## Conventions and claim

I work in atomic units with $e=4\pi\varepsilon_0=1$. A polarisability is then a volume, and its SI value is $4\pi\varepsilon_0$ times that volume. My system is a dilute simple cubic array of model silane molecules, one per primitive cell of volume $\Omega$, with number density $N=1/\Omega$. All fields share one frequency, which I suppress, and retardation is left out.

The claim is

$$\varepsilon_M-1=\frac{4\pi N a}{1-\tfrac{4\pi}{3}N a},$$

where $a$ is the polarisability of one isolated molecule, with its own internal Hartree and exchange-correlation response included.

Signs: $v$ is the potential energy of an electron and $n$ the induced electron number density. A field $\mathbf E$ gives $v=\mathbf E\cdot\mathbf r$, and the induced dipole is $\mathbf p=-\int \mathbf r\,n\,d^3r$.

For a lattice-periodic two-point function I use

$$A_{GG'}(\mathbf q)=\frac1\Omega\int_\Omega d^3r\int d^3r'\,e^{-i(\mathbf q+\mathbf G)\cdot\mathbf r}A(\mathbf r,\mathbf r')\,e^{i(\mathbf q+\mathbf G')\cdot\mathbf r'},$$

so that successive operators become matrix products and the Coulomb interaction is $4\pi/|\mathbf q+\mathbf G|^2$ on the diagonal.

Let $\bar v$ be the Coulomb interaction with its $\mathbf G=0$ term removed, and let $\bar\chi$ solve

$$\bar\chi=\chi_0+\chi_0(\bar v+f_{xc})\bar\chi .$$

Restoring the missing term $v_0=4\pi/q^2$ gives the full response, $\chi_{00}=\bar\chi_{00}/(1-v_0\bar\chi_{00})$. Since $\varepsilon_M=1/(1+v_0\chi_{00})$ for $q\to0$, I have

$$\varepsilon_M=1-\lim_{q\to0}\frac{4\pi}{q^2}\,\bar\chi_{00}(\mathbf q).$$

## Route 1: inverting the response matrix

**The separable response.** Let $g(r)$ be a spherical profile with $\int g\,d^3r=1$ that vanishes beyond a radius smaller than half the nearest-neighbour distance. I give each molecule the independent-particle response

$$\chi_0^{u}(\mathbf r,\mathbf r')=-a_0\sum_i \partial_i g(r)\,\partial'_i g(r').$$

Because $\int r_i\,\partial_j g\,d^3r=-\delta_{ij}$, a uniform field induces $\mathbf p=a_0\mathbf E$. So $a_0$ is the independent-particle polarisability, which differs from $a$.

**The isolated molecule.** Its interacting response obeys the same Dyson equation with the full Coulomb interaction. I need two self-interaction integrals. With $\tilde g$ the Fourier transform of $g$, the Coulomb one is

$$\int\!\!\int \frac{\partial_i g(r)\,\partial'_j g(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\int\!\frac{d^3k}{(2\pi)^3}\,\frac{4\pi k_ik_j}{k^2}\,\tilde g(k)^2=J\delta_{ij},\qquad J=\frac{4\pi}{3}\int g^2\,d^3r .$$

The angular average of $k_ik_j/k^2$ supplies the factor $1/3$, and Parseval's theorem supplies $\int g^2$. For $f_{xc}$ I assume a kernel that acts within one molecule and has at least tetrahedral symmetry about its centre. Its matrix element between the same functions is then also isotropic, and I call it $X\delta_{ij}$.

Inserting $\chi^u=-a\sum_i\partial_i g\,\partial'_i g$ into the Dyson equation gives $a=a_0-a_0(J+X)a$, hence

$$a=\frac{a_0}{1+a_0(J+X)} .$$

**The crystal.** The independent-particle response does not connect different molecules, so the crystal's $\chi_0$ is a sum of one-molecule terms. With $u_i(\mathbf G)=(\mathbf q+\mathbf G)_i\,\tilde g(|\mathbf q+\mathbf G|)$ it becomes

$$\chi_{0,GG'}=-Na_0\sum_i u_i(\mathbf G)\,u_i(\mathbf G').$$

This is a matrix of rank at most three, so the Dyson equation reduces to a $3\times3$ problem. I try $\bar\chi=-Na_0\sum_{ij}u_iA_{ij}u_j$ and define

$$M_{ij}=\sum_{GG'}u_i(\mathbf G)\,(\bar v+f_{xc})_{GG'}\,u_j(\mathbf G').$$

The Dyson equation becomes $A=1-Na_0MA$, so $A=(1+Na_0M)^{-1}$.

**The sum over $\mathbf G$.** The Coulomb part of $M$ has a limit as $q\to0$, since $\mathbf G=0$ is absent. Cubic symmetry makes it isotropic:

$$M^H_{ij}=4\pi\sum_{\mathbf G\neq0}\frac{G_iG_j}{G^2}\,\tilde g(G)^2=\delta_{ij}\,\frac{4\pi}{3}\Big[\sum_{\mathbf G}\tilde g(G)^2-1\Big].$$

The $-1$ removes the $\mathbf G=0$ term, where $\tilde g(0)=1$. For a profile with summable $\tilde g^2$, Poisson summation turns the complete sum into overlaps of displaced profiles:

$$\sum_{\mathbf G}\tilde g(G)^2=\Omega\sum_{\mathbf R}\int g(\mathbf r)\,g(\mathbf r+\mathbf R)\,d^3r=\Omega\int g^2\,d^3r .$$

Without overlap the $\mathbf R=0$ term alone survives. Therefore

$$M^H_{ij}=\delta_{ij}\Big(\Omega J-\frac{4\pi}{3}\Big).$$

The sum over $\bar v$ thus holds two things: the self-interaction $\Omega J$ of one molecule, and the Lorentz term $-4\pi/3$.

The exchange-correlation part follows in real space. The function $\sum_{\mathbf G}e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}u_j(\mathbf G)$ equals $-i\Omega\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\partial_jg(\mathbf r-\mathbf R)$. The two factors of $\Omega$ and the prefactor $1/\Omega$ leave $\Omega X\delta_{ij}$.

**Collecting.** With $N\Omega=1$,

$$1+Na_0M=1+a_0(J+X)-\frac{4\pi}{3}Na_0=\frac{a_0}{a}\Big(1-\frac{4\pi}{3}Na\Big).$$

The self-interaction has turned $a_0$ into $a$. At small $q$, $u_i(0)\to q_i$, so

$$\bar\chi_{00}\to-\frac{Na_0\,q^2}{1+Na_0M}=-\frac{Na\,q^2}{1-\frac{4\pi}{3}Na}.$$

Multiplying by $-4\pi/q^2$ gives the claim.

## Route 2: summing dipole fields in real space

Here I use neither $\chi_0$ nor a sum over $\mathbf G$. I start from the isolated molecule's $a$ and ask what field acts on it.

**Premises.** A molecule at $\mathbf R$ acquires $\mathbf p_{\mathbf R}=a\,\mathbf E_{loc}(\mathbf R)$. The local field contains the external field and the fields of all other molecules. The molecule's own field is excluded because $a$ already contains its effect. Each molecule acts on the others as a point dipole at its centre.

The spherical profile of route 1 satisfies both dipole premises. Outside its ball, the charge density $-\mathbf p\cdot\nabla g$ has the field of a point dipole, by the shell theorem. The field that polarises a molecule is the $g$-weighted average of a field harmonic inside its ball, and the mean-value theorem makes this the value at the centre.

**A longitudinal wave.** I apply $\mathbf E_{ext}e^{iqz}$ along $z$, so the dipoles are $p\,e^{iqz}$ along $z$ and $P=Np$. The field of the other molecules at the origin is

$$E_{dip}=p\sum_{\mathbf R\neq0}\frac{3z^2-R^2}{R^5}\,e^{iqz}.$$

I split the sum at a radius $s$ with $L\ll s\ll1/q$, where $L$ is the lattice constant.

**Inside $s$.** With the phase set to one, cubic symmetry makes the sums of $x^2/R^5$, $y^2/R^5$ and $z^2/R^5$ equal, so the sum vanishes. The term linear in $q$ is odd in $\mathbf R$ and cancels on the Bravais lattice. The next term is bounded by a constant times $N(qs)^2$, which goes to zero.

**Outside $s$.** I replace the sum by $N\int d^3r$. Cells cut by the sphere give a relative error of order $L/s$. In the other cells the linear variation cancels about the centre, and the second-order terms are of order $(L/s)^2$, $qL^2/s$ and $q^2L^2|\ln qs|$. All vanish when $L/s\to0$ and $qs\to0$.

The angular integral, with $w=\cos\theta$, is

$$2\pi\int_{-1}^{1}(3w^2-1)\,e^{iqrw}\,dw=-8\pi\,j_2(qr).$$

Since $\frac{d}{dx}\big[j_1(x)/x\big]=-j_2(x)/x$, the radial integral follows:

$$E_{dip}=-8\pi P\int_s^\infty\frac{j_2(qr)}{r}\,dr=-8\pi P\,\frac{j_1(qs)}{qs}\;\longrightarrow\;-\frac{8\pi}{3}P .$$

**From the local to the macroscopic field.** The averaged induced charge density is $-iqP$. Gauss's law, $iqE_{ind}=4\pi(-iqP)$, gives $E_{mac}=E_{ext}-4\pi P$. Hence

$$E_{loc}=E_{ext}-\frac{8\pi}{3}P=E_{mac}+\frac{4\pi}{3}P .$$

With $P=NaE_{loc}$ I solve for $P$:

$$P=\frac{Na}{1-\frac{4\pi}{3}Na}\,E_{mac}.$$

The definition $\varepsilon_ME_{mac}=E_{mac}+4\pi P$ then gives the claim again.

**A check by planes.** I can test the Lorentz factor in another geometry. Take an infinite simple cubic slab with uniform dipoles $p$ along $x$, parallel to its faces. There is no bound charge on the faces, so $E_{mac}=0$, and deep inside the slab I expect $L^3E_{loc}/p=4\pi/3$.

The dipoles in the site's own plane contribute half the square-lattice sum of inverse cubes. By the Lorenz–Hardy formula this is $2\,\zeta(3/2)\,\beta(3/2)$, with $\beta$ the Dirichlet beta function. Its value is 4.51681.

For the other planes I expand the potential of a plane in its two-dimensional reciprocal vectors. The zero vector gives no tangential field. Summing over planes on both sides leaves

$$-4\pi^2\sum_{(n,m)\neq(0,0)}\frac{\nu}{e^{2\pi\nu}-1},\qquad \nu=\sqrt{n^2+m^2},$$

which is −0.328021. The total is 4.18879, to be compared with $4\pi/3=$ 4.18879.

## Numbers for the model array

I take a lattice constant of 8 Å, an assumed independent-particle polarisability $a_0$ of 10 Å$^3$, and an assumed Gaussian profile $g\propto e^{-r^2/2\sigma^2}$ with $\sigma$ of 1 Å. I also set $X=0$. The results belong to this model, not to silane as a material.

The Gaussian has tails, so I compute its overlap with all neighbours relative to its self-overlap. It is 6.8 × 10⁻⁷.

| quantity | value |
|---|---|
| isolated polarisability $a$ | 5.154 Å$^3$ |
| Lorentz term $4\pi Na/3$ | 0.04216 |
| $4\pi Na$, without the Lorentz term | 0.1265 |
| $\varepsilon_M-1$ from the claim | 0.13206 |
| $\varepsilon_M-1$ from the sum over $\mathbf G$ | 0.13206 |

For the last line I evaluate $M^H$ without Poisson summation. With $\tau=(2\pi\sigma/L)^2$ and an integral representation of $1/G^2$,

$$M^H_{zz}=4\pi\int_\tau^\infty dt\,\Big(\sum_n n^2e^{-tn^2}\Big)\Big(\sum_m e^{-tm^2}\Big)^2 .$$

Then $\varepsilon_M-1=4\pi Na_0/(1+Na_0M^H_{zz})$.

The claim and the sum over $\mathbf G$ coincide at large lattice constants but separate at small ones, where the Gaussian tails overlap and the sum gives the lower value. The figure shows $\varepsilon_M-1$ against $L$ for fixed $a_0$ of 10 Å$^3$, $\sigma$ of 1 Å and $X=0$. Without the Lorentz term the result lies below both curves, and the gap widens as the molecules move closer together.

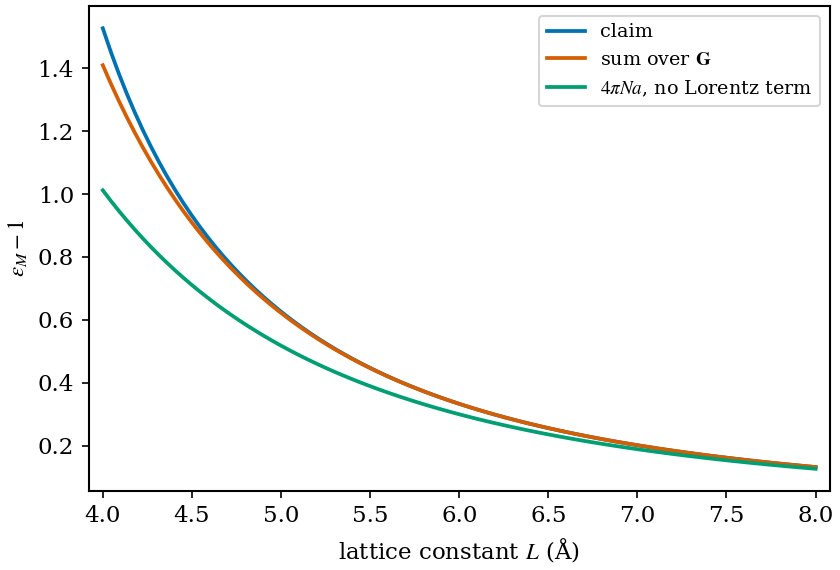

## Reading the result as a long-range kernel

Suppose I keep just the $\mathbf G=0$ element and describe the crystal by non-interacting copies of the dressed molecule. Their response at small $q$ is $-Naq^2$. A kernel $f=-\alpha/q^2$ then gives

$$\bar\chi_{00}=\frac{-Naq^2}{1-f\,(-Naq^2)}=\frac{-Naq^2}{1-\alpha Na}.$$

This matches the crystal for $\alpha=4\pi/3$. The coefficient multiplies $Na$; written in terms of $4\pi Na$, it is $1/3$. The kernel comes from the Coulomb interaction between molecules, not from exchange and correlation.

If I start from the independent-particle element $-Na_0q^2$ instead, the same comparison requires

$$\alpha_0=\frac{4\pi}{3}-\Omega(J+X).$$

With $X=0$ the Cauchy–Schwarz inequality gives $1=(\int g)^2\le\Omega\int g^2$, so $\alpha_0\le0$. In the model it is −43.96. Local fields therefore lower $\varepsilon_M$ relative to $1+4\pi Na_0$, while for $0<4\pi Na/3<1$ they raise it relative to $1+4\pi Na$.

A single resonance makes the effect of the kernel visible. Let $a(\omega)=a\,\omega_0^2/(\omega_0^2-\omega^2)$. The claim becomes

$$\varepsilon_M(\omega)-1=\frac{4\pi Na\,\omega_0^2}{\omega_0^2\big(1-\frac{4\pi}{3}Na\big)-\omega^2}.$$

The pole of $\varepsilon_M$ lies at $\omega_T^2=\omega_0^2(1-4\pi Na/3)$, below the molecular resonance, and its zero at $\omega_L^2=\omega_0^2(1+8\pi Na/3)$, above it. The two shifts carry the coefficients of $P$ found in route 2, $4\pi/3$ against the macroscopic field and $-8\pi/3$ against the external one.

## What each route assumes

**Both routes** assume linear response, no retardation, the limit $q\to0$, and one isotropic molecule per primitive cell of a cubic lattice. Both also need $4\pi Na/3\neq1$, so that the final division is allowed.

**Route 1** assumes in addition:

- an independent-particle response that does not connect different molecules;
- the separable form built from one spherical profile $g$, with summable $\tilde g^2$;
- no overlap between profiles on different sites, which reduces the Poisson sum to its $\mathbf R=0$ term;
- an exchange-correlation kernel that acts within one molecule and is isotropic in the dipole channel.

In return it derives $a$ from $a_0$, $J$ and $X$, and it shows where the self-interaction sits in the sum over $\bar v$.

**Route 2** assumes in addition:

- a known polarisability $a$ of the isolated molecule, whatever its internal origin;
- a molecule that responds to the local field at its centre and acts on the others as a point dipole;
- no exchange-correlation coupling or charge transfer between molecules;
- the separation of lengths $L\ll s\ll1/q$, used to split the dipole sum.

It needs no separable $\chi_0$, and it leaves the relation between $a$ and $a_0$ open.